# Margin comments on compositional pulling: AlGaN coherent on GaN

**On "the same vapour, two films".** Two Al$_x$Ga$_{1-x}$N films grow on the $c$ plane at temperature $T$. One is relaxed and has Al content $x_r$; the other is coherent with its substrate and has content $x_r+dx$. Each film is in exchange equilibrium with the vapour at its surface: swapping one Ga in the film for one Al from the vapour costs no free energy. Nitrogen drops out of the swap, because each cation binds one nitrogen. The vapour therefore enters through one number, the exchange potential $\Delta\mu=\mu_{\rm Al}-\mu_{\rm Ga}$, and this number is the same for both films.

**On the derivative.** A film with $N$ cation sites has free energy $N g(x)$, with $x=N_{\rm Al}/N$. One swap changes $x$ by $1/N$, so it changes the film's free energy by $g'(x)$. Equilibrium reads $g'(x)=\Delta\mu$. For the relaxed regular solution, per cation,

$$g_r=x\,g_{\rm AlN}+(1-x)\,g_{\rm GaN}+Wx(1-x)+k_BT\,[x\ln x+(1-x)\ln(1-x)],$$

where $W$ is the interaction energy. The coherent film adds its elastic energy per cation.

**On the strain.** Let $h=d\ln a/dx$ be constant, and let $x_s$ be the content whose relaxed lattice parameter matches the substrate. To first order in the misfit, the elastic strain along every in-plane direction is

$$\varepsilon=-h(x-x_s).$$

Tension counts as positive. For a GaN substrate $x_s=0$.

**On the modulus.** The $c$ surface is free, so $\sigma_3=2C_{13}\varepsilon+C_{33}\varepsilon_3=0$ and $\varepsilon_3=-2C_{13}\varepsilon/C_{33}$. The in-plane stress is then

$$\sigma=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_3=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.$$

$M$ and the volume per cation $v$ are taken as independent of $x$.

**On the numbers.** The growth temperature is 1300 K and the relaxed film has $x_r$ = 0.3. Compiled values for GaN (Oses 2018, temperature not stated) are $C_{11}$ = 390 GPa and $C_{33}$ = 398 GPa. The rest is assumed: $C_{12}$ = 140 GPa, $C_{13}$ = 100 GPa, $h$ = −0.025, $v$ = 0.023 nm³ and $W$ = 30 meV. They give $M$ = 480 GPa. The shifts below are those of this model film.

## Wrong attempt: the energy density is false

1. The stress is $\sigma=M\varepsilon$, as for a spring of stiffness $M$.
2. The stored energy per volume is therefore $u=\tfrac12\sigma\varepsilon=\tfrac12M\varepsilon^2$.
3. Per cation this is $\tfrac12Mvh^2(x-x_s)^2$, which adds $Mvh^2(x-x_s)$ to the exchange potential.
4. Equating the exchange potentials of the two films and expanding about $x_r$ gives

$$dx_{\rm wrong}=-\frac{Mvh^2(x_r-x_s)}{\dfrac{k_BT}{x_r(1-x_r)}-2W+Mvh^2}.$$

For AlGaN on GaN this yields a shift of −0.0250 and a content of 0.275. Both numbers are wrong.

## The symptom

**On checking the exchange term by mechanical work.** Hold the coherent film at content $x_r$ and swap one Ga for one Al. The relaxed length along each in-plane axis changes by the fraction $h/N$. The substrate holds the actual length fixed, so the elastic strain along each axis changes by $-h/N$. The stress $\sigma$ acts throughout the volume $Nv$, and the work per axis is

$$Nv\,\sigma\left(-\frac hN\right)=-hv\sigma.$$

There are two in-plane axes, and the $c$ axis contributes nothing because $\sigma_3=0$. The swap therefore costs $-2hv\sigma$.

In the model film $\sigma$ = 3.60 GPa, and the work is 25.8 meV. Step 3 of the attempt gives 12.9 meV at the same content. The attempt has paid for stretching along one axis and left the other unpaid.

## The faulty line

**On step 2.** The factor $\tfrac12$ belongs to the sum over all strain components,

$$u=\tfrac12(\sigma_1\varepsilon_1+\sigma_2\varepsilon_2+\sigma_3\varepsilon_3).$$

With $\sigma_1=\sigma_2=\sigma$, $\varepsilon_1=\varepsilon_2=\varepsilon$ and $\sigma_3=0$, the two equal terms cancel the half:

$$u=\tfrac12(2\sigma\varepsilon)=M\varepsilon^2.$$

Step 1 is sound. The spring formula in step 2 describes loading along a single axis, whereas here $du=2\sigma\,d\varepsilon$.

## The mended derivation

**On the elastic term.** The energy per cation is $vu=Mvh^2(x-x_s)^2$. Its derivative is $2Mvh^2(x-x_s)$, which equals the work $-2hv\sigma$ found above.

**On equating the two films.** The end-member energies $g_{\rm AlN}-g_{\rm GaN}$ appear on both sides and cancel. What remains for the coherent content $x$ is

$$k_BT\ln\frac{x}{1-x}+W(1-2x)+2Mvh^2(x-x_s)=k_BT\ln\frac{x_r}{1-x_r}+W(1-2x_r).$$

**On the expansion.** Put $x=x_r+dx$ and keep first order in $dx$. The logarithm contributes $k_BT\,dx/[x_r(1-x_r)]$ and the interaction contributes $-2W\,dx$. The elastic term contributes $2Mvh^2(x_r-x_s)+2Mvh^2\,dx$. Collecting the terms in $dx$,

$$\boxed{dx=-\frac{2Mvh^2(x_r-x_s)}{\dfrac{k_BT}{x_r(1-x_r)}-2W+2Mvh^2}}$$

**On the sign.** Write $D=k_BT/[x_r(1-x_r)]-2W$. This is $g_r''(x_r)$, and it is positive when the relaxed alloy is stable against small fluctuations of composition. Then $dx$ is opposite in sign to $x_r-x_s$ and smaller in magnitude, so the content moves towards $x_s$ without reaching it. The sign of $h$ does not matter, because $h$ enters squared. On GaN, where $x_s=0$, the coherent film takes up less Al than the relaxed one.

## The size of the error

| Model film on GaN | Shift $dx$ | Al content |
|---|---|---|
| Wrong, $u=\tfrac12M\varepsilon^2$ | −0.0250 | 0.275 |
| Mended, $u=M\varepsilon^2$ | −0.0462 | 0.254 |

The slip puts the Al content too high by 0.0212 and misses 45.8 % of the pull.

**On why the shift is not simply halved.** The elastic term stands in the denominator as well. With $B=Mvh^2$,

$$\frac{dx_{\rm wrong}}{dx}=\frac12\left(1+\frac{B}{D+B}\right).$$

For $D>0$ the ratio lies between $\tfrac12$ and 1. Here it is 0.542. Doubling the wrong shift would therefore overshoot the mended one; the factor has to be repaired in the energy density.

**On the first-order step.** Solving the equation for the coherent content with its logarithms intact gives $x$ = 0.256. The first-order result differs from this by 0.00202, which is less than the error of the slip. The discrepancy between the two rows of the table thus cannot be put down to the expansion.

The plot below shows the shift $dx$ against the relaxed content $x_r$ for the model film on GaN at 1300 K, with $M$, $v$, $h$ and $W$ held at the values above. Over the whole range shown, the solution with its logarithms intact lies closer to the mended formula than to the wrong one, which always gives too small a pull. The first-order formula slightly overstates the pull at low Al content and understates it at high Al content.

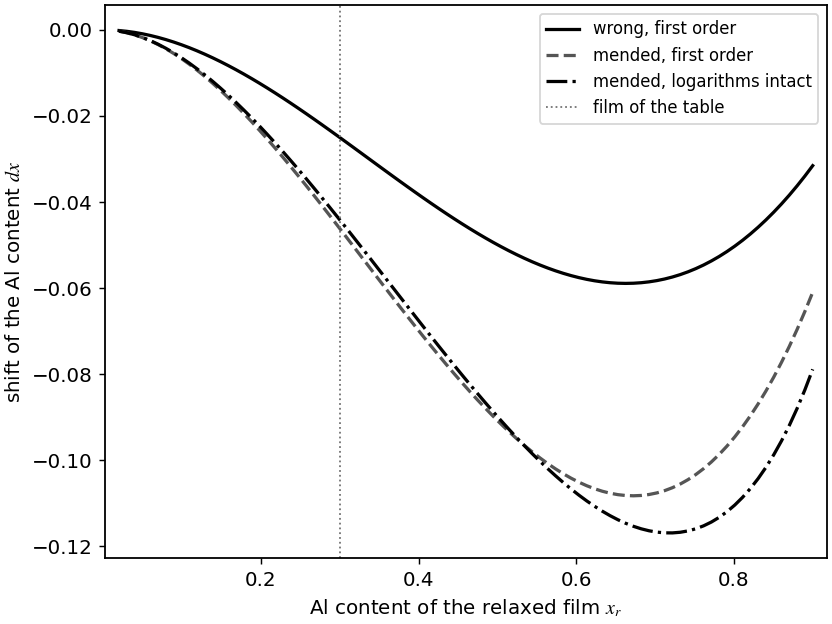

